Dear colleague,

Four basis functions give the Birge–Sponer line for C–H overtones without truncation error. Four is the minimum, since testing a straight line takes three transitions from the ground level.

**Model.** I treat the C–H stretch of CHD₃ as one nonrotating Morse oscillator, uncoupled from the other vibrations, whose extension $q$ runs over the whole real line:

$$H=-\frac{\hbar^2}{2\mu}\frac{d^2}{dq^2}+hcD_e\left(1-e^{-aq}\right)^2 .$$

Here $\mu$ is the reduced mass, $a$ the inverse range and $D_e$ the well depth in wavenumbers. Define

$$\omega_ex_e=\frac{\hbar^2a^2}{2\mu hc},\qquad \lambda=\sqrt{\frac{D_e}{\omega_ex_e}},\qquad \omega_e=2\lambda\,\omega_ex_e ,$$

so that $\omega_e$ is the harmonic wavenumber of the well. The substitution $y=2\lambda e^{-aq}$ gives

$$K\equiv\frac{H}{hc\,\omega_ex_e}=\lambda^2-\left(y\frac{d}{dy}\right)^2+\frac{y^2}{4}-\lambda y .$$

**Four levels.** Take $\phi_n=y^{s_n}e^{-y/2}$ with $s_n=\lambda-n-\tfrac12$ and $n=0,1,2,3$. All four are normalisable for $\lambda>7/2$. Differentiating twice and using $y\phi_n=\phi_{n-1}$ yields

$$K\phi_n=(\lambda^2-s_n^2)\,\phi_n-n\,\phi_{n-1}.$$

The last term vanishes for $n=0$, so $K$ maps the span of these functions into itself. In this nonorthogonal basis its matrix is

$$\begin{pmatrix}\lambda-\frac14&-1&0&0\\0&3\lambda-\frac94&-2&0\\0&0&5\lambda-\frac{25}{4}&-3\\0&0&0&7\lambda-\frac{49}{4}\end{pmatrix}.$$

The matrix is triangular, so its diagonal entries are eigenvalues of the full operator. Subtracting the first from the others gives the transition wavenumbers $\tilde\nu_v$ for $v=1,2,3$: they are $2\lambda-2$, $4\lambda-6$ and $6\lambda-12$ in units of $\omega_ex_e$. Divided by $v$, they become $2\lambda-2$, $2\lambda-3$ and $2\lambda-4$, which lie on a straight line. You can therefore test the model on your band origins without fitting anything:

$$\tilde\nu_1-\tilde\nu_2+\tfrac13\tilde\nu_3=0 .$$

**General statement.** For any bound level, write the eigenvalue of $K$ as $\lambda^2-s^2$ with $s>0$, and the wavefunction as $y^se^{-y/2}F(y)$. Then $F$ obeys Kummer's equation,

$$yF''+(2s+1-y)F'-(s+\tfrac12-\lambda)F=0 .$$

The solution regular at $y=0$ grows like $e^y$ times a power unless its series terminates. Normalisability thus requires $s=\lambda-v-\tfrac12$ with $v=0,1,2,\dots$, and the term values are

$$G(v)=\omega_e(v+\tfrac12)-\omega_ex_e(v+\tfrac12)^2 .$$

With $\tilde\nu_v=G(v)-G(0)$, the Birge–Sponer law follows:

$$\boxed{\frac{\tilde\nu_v}{v}=(\omega_e-\omega_ex_e)-\omega_ex_e\,v}$$

The matrix therefore holds the four lowest levels, and its line continues to the last bound one. Because $s>0$, that level $v_{\max}$ is the largest integer strictly below $\omega_e/(2\omega_ex_e)-\tfrac12$. The slope $-\omega_ex_e$ and the intercept $A=\omega_e-\omega_ex_e$ also fix the well depth and the dissociation energy from the ground level:

$$D_e=\frac{\omega_e^2}{4\omega_ex_e},\qquad D_0=D_e-G(0)=\frac{A^2}{4\omega_ex_e}.$$

**Numbers.** I assume $D_e$ = 40000 cm⁻¹ and $a$ = 1.8 Å⁻¹, and take the reduced mass of two atoms of 12 and 1.008 amu. The results belong to this model bond and are not measured properties of CHD₃. With $\lambda$ = 26.10, the matrix gives:

| $v$ | $\tilde\nu_v$ (cm⁻¹) | $\tilde\nu_v/v$ (cm⁻¹) |
|---|---|---|
| 1 | 2948.1 | 2948.1 |
| 2 | 5778.8 | 2889.4 |
| 3 | 8492.0 | 2830.7 |

The line has slope -58.74 cm⁻¹ and intercept 3006.9 cm⁻¹, whence $\omega_e$ = 3065.6 cm⁻¹. These values return the assumed depth and give $D_0$ = 38482 cm⁻¹ and $v_{\max}$ = 25. Within the Morse premise, the four-level line thus fixes all 26 bound levels.

Continuing the line through the three matrix transitions gives all the higher overtones, as the plot of $\tilde\nu_v/v$ against $v$ shows for $D_e$ = 40000 cm⁻¹ and $a$ = 1.8 Å⁻¹. A harmonic bond would stay at $\omega_e$, whereas the Morse values fall by $\omega_ex_e$ = 58.74 cm⁻¹ per level, reaching 1538 cm⁻¹ at $v_{\max}$ = 25. Only the integers from 1 to $v_{\max}$ on the line correspond to transitions between bound states.

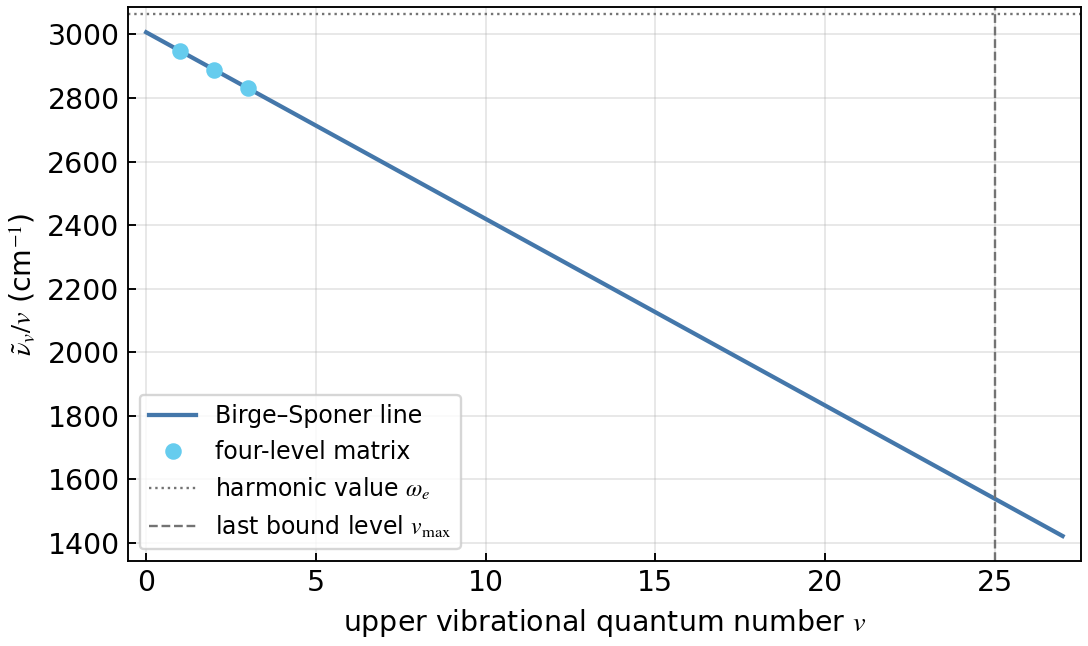

With best wishes